# Response of the $e_g^2$ terms of Ni²⁺ in NiO

## Question

Model a Ni²⁺ site in NiO as an octahedral $t_{2g}^6e_g^2$ ion whose real $d$ orbitals share one radial function. Treat the repulsion to first order within the configuration (strong-field limit), without spin–orbit or intersite coupling. The assumed Racah parameters are $A$ = 5 eV, $B$ = 0.10 eV and $C$ = 0.50 eV.

Let $G_1$ and $G_2$ be the energies of the lowest and highest singlet above the triplet. Predict, then calculate, their response to each separate change:

(a) $A$ falls by 1 eV.

(b) $B$ falls by 10%.

(c) The radial function expands, $R(r)\to\lambda^{-3/2}R(r/\lambda)$, with $\lambda$ = 1.1.

(d) A tetragonal field splits the unchanged $e_g$ orbitals by $\delta$ = 0.5 eV.

(e) The pair instead occupies the $t_{2g}$ level of an otherwise empty $d$ shell.

## Solution

### Term energies

The filled $t_{2g}$ shell and the cubic field shift all terms equally and are dropped. For $u=d_{z^2}$ and $v=d_{x^2-y^2}$, the intraorbital, interorbital and exchange integrals are

$$U=A+4B+3C,\qquad U'=U-2J,\qquad J=4B+C.$$

The configuration $uv$ gives a triplet at $U'-J$ and a singlet at $U'+J$. The singlets $u^2$ and $v^2$, each at $U$, are coupled by $J$ and split to $U\pm J$. Hence

$$\begin{aligned}E(^3A_{2g})&=U-3J=A-8B,\\E(^1E_g)&=U-J=A+2C,\\E(^1A_{1g})&=U+J=A+8B+4C,\end{aligned}$$

so $G_1=2J$ and $G_2=4J$.

### Prediction by reasoning

**(a)** $A$ enters every term with coefficient one. Neither gap changes.

**(b)** Exchange weakens, so both gaps shrink: $\Delta G_1=8\,\Delta B$ and $\Delta G_2=16\,\Delta B$. Their relative change is that of $B$ multiplied by $4B/(4B+C)<1$.

**(c)** The repulsion is inversely proportional to distance, so $A$, $B$ and $C$ all scale as $1/\lambda$. Both gaps shrink by this factor, and $G_2/G_1$ stays 2.

**(d)** With orbital energies $\mp\delta/2$ for $u$ and $v$, the $uv$ states do not move. The $u^2,v^2$ block becomes

$$\begin{pmatrix}U-\delta&J\\J&U+\delta\end{pmatrix},\qquad E_\pm=U\pm\sqrt{J^2+\delta^2}.$$

Thus $^1E_g$ splits, one component remaining $2J$ above the triplet, and

$$G_{1,2}=3J\mp\sqrt{J^2+\delta^2}.$$

For either sign of $\delta$, $G_1$ falls and $G_2$ rises by $\sqrt{J^2+\delta^2}-J$, which is less than $\delta^2/2J$.

**(e)** For $t_{2g}$ orbitals $U$ is the same, but the exchange integral is $J_t=3B+C$ and $U'=U-2J_t$. Electrons in different orbitals give $^3T_{1g}$ at $U-3J_t$ and $^1T_{2g}$ at $U-J_t$. The three doubly occupied states, mutually coupled by $J_t$, give $^1E_g$ at $U-J_t$ and $^1A_{1g}$ at $U+2J_t$. Therefore $G_1=2J_t$ and $G_2=5J_t$. The first gap falls by $2B$; the second changes by $C-B$, a rise because here $C>B$.

### Calculation

The model starts from $U$ = 6.90 eV and $J$ = 0.90 eV. All entries are in eV.

| Case | $G_1$ | $G_2$ | $\Delta G_1$ | $\Delta G_2$ |
|---|---|---|---|---|
| Reference | 1.800 | 3.600 | – | – |
| (a) | 1.800 | 3.600 | 0 | 0 |
| (b) | 1.720 | 3.440 | -0.080 | -0.160 |
| (c) | 1.636 | 3.273 | -0.164 | -0.327 |
| (d) | 1.670 | 3.730 | -0.130 | +0.130 |
| (e) | 1.600 | 4.000 | -0.200 | +0.400 |

Both gaps fall by 4.4% in (b) and by 9.1% in (c). The triplet remains lowest in all five cases. A stronger tetragonal field makes the model's ground state a singlet once $G_1<0$, that is, for $|\delta|>2\sqrt2\,J$ = 2.55 eV.

The tetragonal splitting $\delta$ is varied in the figure, which shows the three singlet energies above the triplet at fixed $J$ = 0.90 eV. The $uv$ singlet stays at $2J$, while $G_1$ falls and $G_2$ rises by equal amounts, quadratically for $\delta\ll J$ and almost linearly for $\delta\gg J$. The lowest singlet crosses the triplet at $\delta$ = 2.55 eV, far beyond the 0.5 eV of case (d).

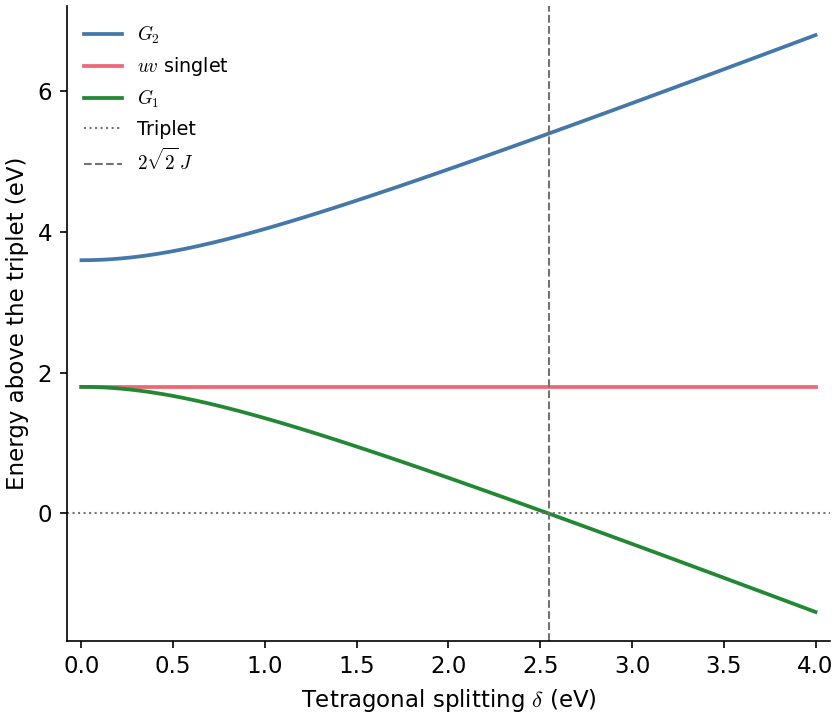

